Gate-oxide stress current from a shaded antenna

A polysilicon film is etched in a Cl₂ plasma through an insulating mask of dense lines. The film left between the lines forms a conducting floor, which is joined to a transistor gate and is otherwise insulated from the silicon substrate. Floor, lines and gate together are the antenna. If ions reach the floor unshaded, electrons reach it with the fraction S of their open-surface flux, and the oxide carries all the excess current, the steady current density in the gate oxide and the time to breakdown are

J = R J_i (1 − S),   (1)

t_bd = Q_bd / [R J_i (1 − S)].   (2)

Here J_i is the ion current density, R = A_f/A_g is the exposed floor area over the gate area, and Q_bd is the charge per unit area that the oxide passes before it breaks down. S is the fraction at the voltage at which the oxide carries the current. Equation (2) leaves out the delay for charging the gate, for which comments 8 and 12 give bounds.

COMMENTS ON THE TERMS

1. On "open-surface fluxes balance". The mean fluxes are taken to be constant in time and to consist of singly charged positive ions and electrons, with no negative ions and no secondary emission. An open surface that draws no net current floats at the potential where its electron current density equals J_i in magnitude. This potential is chosen as zero. The balance removes the electron flux as a separate parameter: a shaded floor receives J_i from ions and S J_i from electrons, a net current density J_i(1 − S).

2. On "exposed floor area". A_f is the area of conductor seen from above between the mask lines. The mask and the sidewalls are taken to deliver no current to the antenna. A_f is held constant, so the results apply while the floor is continuous.

3. On signs and the oxide. V is the gate potential minus the substrate potential. Work-function differences and band bending are set to zero, so V lies across the oxide, of thickness d and relative permittivity κ. The capacitance of the antenna is taken to be that of the gate, C = cA_g with c = κε₀/d. The oxide current is uniform over the gate and counts as positive from gate to substrate, which means that electrons cross from substrate to gate. Q_bd is a fixed constant, e is the elementary charge, and the antenna starts uncharged.

4. On the voltage at which S is taken. Let the electrons be Maxwellian at temperature T_e, and write θ = k_B T_e/e. Their flux over a retarding potential Φ is proportional to the integral of v exp(−m_e v²/(2k_B T_e)) over the normal velocity v, from √(2eΦ/m_e) to infinity. That integral is (k_B T_e/m_e) exp(−Φ/θ). Raising the floor by V lowers Φ by V, provided the floor stays below the plasma potential. The shading model used here is that the mask transmits a fixed share S₀ of the electrons able to overcome Φ. Then

S(V) = S₀ exp(V/θ), with 0 < S₀ < 1.   (3)

A constant S is the limit of (3) for V/θ → 0.

5. On the return path. The oxide current has to get back to the plasma. Let the substrate collect plasma current over an open area A_s. In a steady state it rises to the potential U at which its excess electron current, J_i A_s[exp(U/θ) − 1], equals JA_g. The antenna cannot supply more than the ion current J_i A_f that it collects, so

U ≤ θ ln(1 + A_f/A_s).

Both derivations take the limit A_f/A_s → 0. The substrate is then at zero potential, and V is also the potential of the floor, as (3) requires.

FIRST DERIVATION: CONTINUITY OF CURRENT

6. The closed surface. Enclose the antenna in a surface that runs just above the floor and cuts through the gate oxide. By the continuity equation, the enclosed charge CV grows at the rate at which current enters less the rate at which it leaves. The current A_f J_i[1 − S(V)] enters through the floor, and A_g j(V) leaves through the oxide. The conduction law j(V) is taken to be smooth, zero at V = 0, strictly increasing and unbounded. Division by A_g gives

c dV/dt = R J_i[1 − S(V)] − j(V).   (4)

The factor R appears because current is collected on one area and passed through another.

7. Why a steady state is reached. The right side of (4) equals R J_i(1 − S₀) > 0 at V = 0. It decreases strictly with V, since j rises and S does not fall, and it becomes negative because j is unbounded. It therefore has a single zero, V₁. Below V₁ the voltage rises, and by uniqueness of the solution of (4) it cannot cross the constant solution V = V₁. So V climbs monotonically toward V₁, and the oxide current density tends to

J₁ = j(V₁) = R J_i(1 − S₁), with S₁ = S(V₁).   (5)

This is (1). It is also the equation that fixes V₁.

8. From current to time. The charge passed per unit area up to time t is Q(t), the integral of j from 0 to t. During the rise V < V₁, so j ≤ J₁ and S(V) ≤ S₁. The second inequality makes the first term on the right of (4) at least J₁, and hence

0 ≤ J₁ − j ≤ c dV/dt.

Integration from 0 to t gives 0 ≤ J₁t − Q(t) ≤ cV₁. Setting Q = Q_bd yields

Q_bd/J₁ ≤ t_bd ≤ (Q_bd + cV₁)/J₁.   (6)

The lower end is (2). The time to breakdown exceeds it by at most the fraction cV₁/Q_bd, the charge stored on the gate over the charge that the oxide can pass.

SECOND DERIVATION: FIRST PASSAGE OF A RANDOM WALK

9. The walk. This route finds the time first and the current from it. Let the antenna hold a net number n of elementary charges, positive or negative, so that V = ne/C. Ions arrive as a Poisson stream of rate a = J_i A_f/e, and each raises n by one. Electrons arrive independently at the rate aS_n, where S_n = S(ne/C), and each lowers n by one.

The oxide is modelled as a threshold at V_t = Me/C, with M a positive integer and S_M < 1. It passes nothing while n ≤ M. When an ion arrives at n = M, one electron crosses the oxide at once and restores n = M. Breakdown takes N = Q_bd A_g/e such crossings, with N taken as an integer.

10. The time to gain one charge. Let τ_n be the mean time needed to reach n + 1 for the first time, starting from n. The first arrival comes after a mean wait of 1/[a(1 + S_n)]. With probability 1/(1 + S_n) it is an ion, and the passage is complete. With probability S_n/(1 + S_n) it is an electron. The walk must then climb from n − 1 back to n and start afresh, which takes τ_(n−1) + τ_n on average. Thus

τ_n = 1/[a(1 + S_n)] + [S_n/(1 + S_n)] [τ_(n−1) + τ_n].

Multiplying by a(1 + S_n) and cancelling aS_n τ_n from both sides leaves

aτ_n = 1 + S_n aτ_(n−1).

To start the recursion, forbid electron arrivals at a distant level n = −L, where aτ is then 1. Iterate upward and let L → ∞:

aτ_n = 1 + S_n + S_n S_(n−1) + S_n S_(n−1) S_(n−2) + …   (7)

For n ≤ M every factor is at most S_M < 1, so the series converges. For constant S it is geometric, and τ_n = 1/[a(1 − S)] at every level.

11. When S follows the voltage. By (3), each step down multiplies S_n by exp(−δ), where δ = e/(Cθ). The term of (7) with k factors, taken at n = M, is then S_Mᵏ exp[−δk(k − 1)/2]. For x ≥ 0 the function exp(−x) lies between 1 − x and 1. The sum of S_Mᵏ over k ≥ 0 is 1/(1 − S_M), and differentiating it twice shows that the sum of S_Mᵏ k(k − 1)/2 is S_M²/(1 − S_M)³. Therefore

1 − δS_M²/(1 − S_M)² ≤ a(1 − S_M)τ_M ≤ 1.   (8)

As δ → 0 at fixed S_M, the time τ_M tends to 1/[a(1 − S_M)]. The fraction that sets it is the one at the threshold voltage.

12. From time to current. The walk first climbs from 0 to M and then makes N passages from M, each ending in one crossing. The mean time to breakdown is

⟨t_bd⟩ = τ₀ + τ₁ + … + τ_(M−1) + Nτ_M.

Comparing the series (7) term by term gives τ_n ≤ τ_M for n < M. So ⟨t_bd⟩ lies between Nτ_M and (N + M)τ_M, and the initial climb adds at most the fraction M/N = cV_t/Q_bd. In the limit δ → 0,

Nτ_M = (Q_bd A_g/e) / [(J_i A_f/e)(1 − S_M)] = Q_bd/[R J_i(1 − S_M)],

which is (2). Every crossing leaves the walk in the same state, so the intervals between crossings are independent and identically distributed. By the renewal theorem the long-run crossing rate is 1/τ_M. The current density is then e/(A_g τ_M) = R J_i(1 − S_M) in the same limit, which is (1).

13. The scatter of the time. For constant S, let T be the duration of one upward passage and φ(p) the mean of exp(−pT). The wait for the first arrival contributes the factor a(1 + S)/[a(1 + S) + p]. An ion ends the passage, and an electron calls for two further independent passages. Hence

[a(1 + S) + p]φ = a + aSφ².

Differentiate once and twice at p = 0, where φ = 1. This gives ⟨T⟩ = τ = 1/[a(1 − S)] and ⟨T²⟩ = 2τ²/(1 − S), so the variance of T is τ²(1 + S)/(1 − S). The N + M passages are independent and their variances add. The standard deviation σ of the time to breakdown therefore obeys

σ/⟨t_bd⟩ = √{(1 + S)/[(1 − S)(N + M)]}.   (9)

WHAT EACH ROUTE ASSUMES

14. Both routes. They share comments 1 to 5: steady fluxes that balance on open surfaces, unshaded ions, a fixed floor area, a substrate at the open-surface potential and a fixed Q_bd. Both conserve charge and give the excess no way out except the oxide. A parallel path carrying a current I would subtract I/A_g from the right side of (5). Agreement between the routes checks the deduction and leaves these shared premises untested.

15. The continuity route. It treats charge as continuous and replaces each current by its mean. It needs an oxide law j(V) that responds at once and is unchanged by the charge already passed. It does not need the exponential in (3), since any smooth, nondecreasing S(V) with S(0) < 1 carries comments 7 and 8. It determines the operating voltage and proves that this voltage is approached. Having no fluctuations, it gives no scatter.

16. The first-passage route. It keeps charge discrete and assumes independent Poisson arrivals. It replaces the oxide law by a threshold, so the operating voltage is an input. It needs S_M < 1, and it uses the exponential in (3) for the bound (8). It writes no differential equation for V and imposes no balance of mean currents. The factor 1/(1 − S) arises as the sum of the series (7). For constant S it gives ⟨t_bd⟩ = (Q_bd + cV_t)/[R J_i(1 − S)], the upper end of (6) with V_t in place of V₁.

CONSEQUENCES FOR A MODEL ANTENNA

17. Two ceilings on the current. With (3), V₁ > 0 implies S₁ > S₀. Putting the zero-voltage fraction into (1) therefore gives an upper bound:

J₁ < J₀ = R J_i(1 − S₀).

Also, J₁ > 0 requires S₁ < 1. So V₁ lies below the open-circuit voltage V_oc = θ ln(1/S₀), at which the electrons cancel the ions on the floor, and

J₁ < j(V_oc).

The second ceiling does not depend on R. By (6), Q_bd divided by either ceiling is a lower bound on t_bd.

18. Numbers. Take R = 100 and an SiO₂ gate oxide with d = 3 nm. All other parameters are assumed, and the results are those of the model. For the Cl₂ plasma and the mask, assume J_i = 5 mA/cm², k_B T_e = 4 eV and S₀ = 0.2. For the oxide, assume κ = 3.9, Q_bd = 5 C/cm² and, at all positive voltages, a law of Fowler–Nordheim form,

j = K E² exp(−B/E), with E = V/d,

where K = 10⁻⁶ A/V² and B = 2.5 × 10⁸ V/cm are also assumed.

Solving (5) gives V₁ = 3.71 V, below V_oc = 6.44 V. The electron fraction has risen to S₁ = 0.505. Equations (1) and (2) give J₁ = 0.247 A/cm² and t_bd = 20.2 s. By (6), charging the gate adds at most 1.72 × 10⁻⁵ s. The zero-voltage fraction would give J₀ = 0.400 A/cm² and the lower bound 12.5 s.

For the random walk, assume A_g = 1 μm² and set V_t = V₁. Then M = 2.66 × 10⁵ and N = 3.12 × 10¹¹. The relative correction allowed by (8) is at most 3.6 × 10⁻⁶. With S held constant at S₁, the relative scatter (9) is 3.1 × 10⁻⁶.

19. Changing the shading. Two further assumed values of S₀, one on each side of the first, give the following with everything else unchanged.

S₀ = 0.1: V₁ = 3.77 V, S₁ = 0.2569, J₁ = 0.372 A/cm², J₁/J₀ = 0.826, t_bd = 13.5 s.

S₀ = 0.5: V₁ = 2.77 V, S₁ = 0.9997, J₁ = 1.51 × 10⁻⁴ A/cm², J₁/J₀ = 6.03 × 10⁻⁴, t_bd = 3.32 × 10⁴ s.

With the stronger shading, the current is more than three quarters of the ceiling J₀ set by the plasma supply. With the weaker shading, the floor charges until the electrons nearly cancel the ions, and the current lies within 2 percent of the other ceiling, j(V_oc) = 1.53 × 10⁻⁴ A/cm². On the continuity route, (5) and (6) give equations (1) and (2) in both cases, with S taken at the operating voltage V₁.

Solving (5) at each S₀, with R = 100, d = 3 nm and the other parameters of comment 18 unchanged, gives the current J₁ plotted here with the two ceilings of comment 17. Under strong shading J₁ stays near the supply ceiling J₀ and changes slowly; under weak shading it follows j(V_oc) and falls by orders of magnitude. The ceilings cross at S₀ = 0.39, where the current lies well below both.

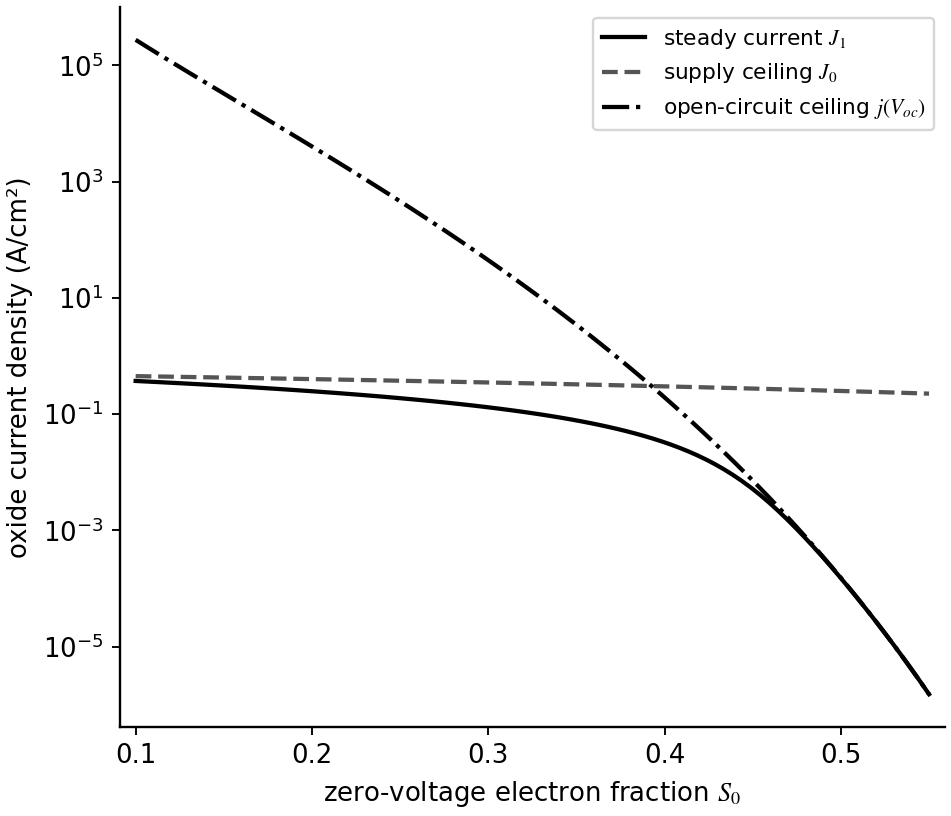

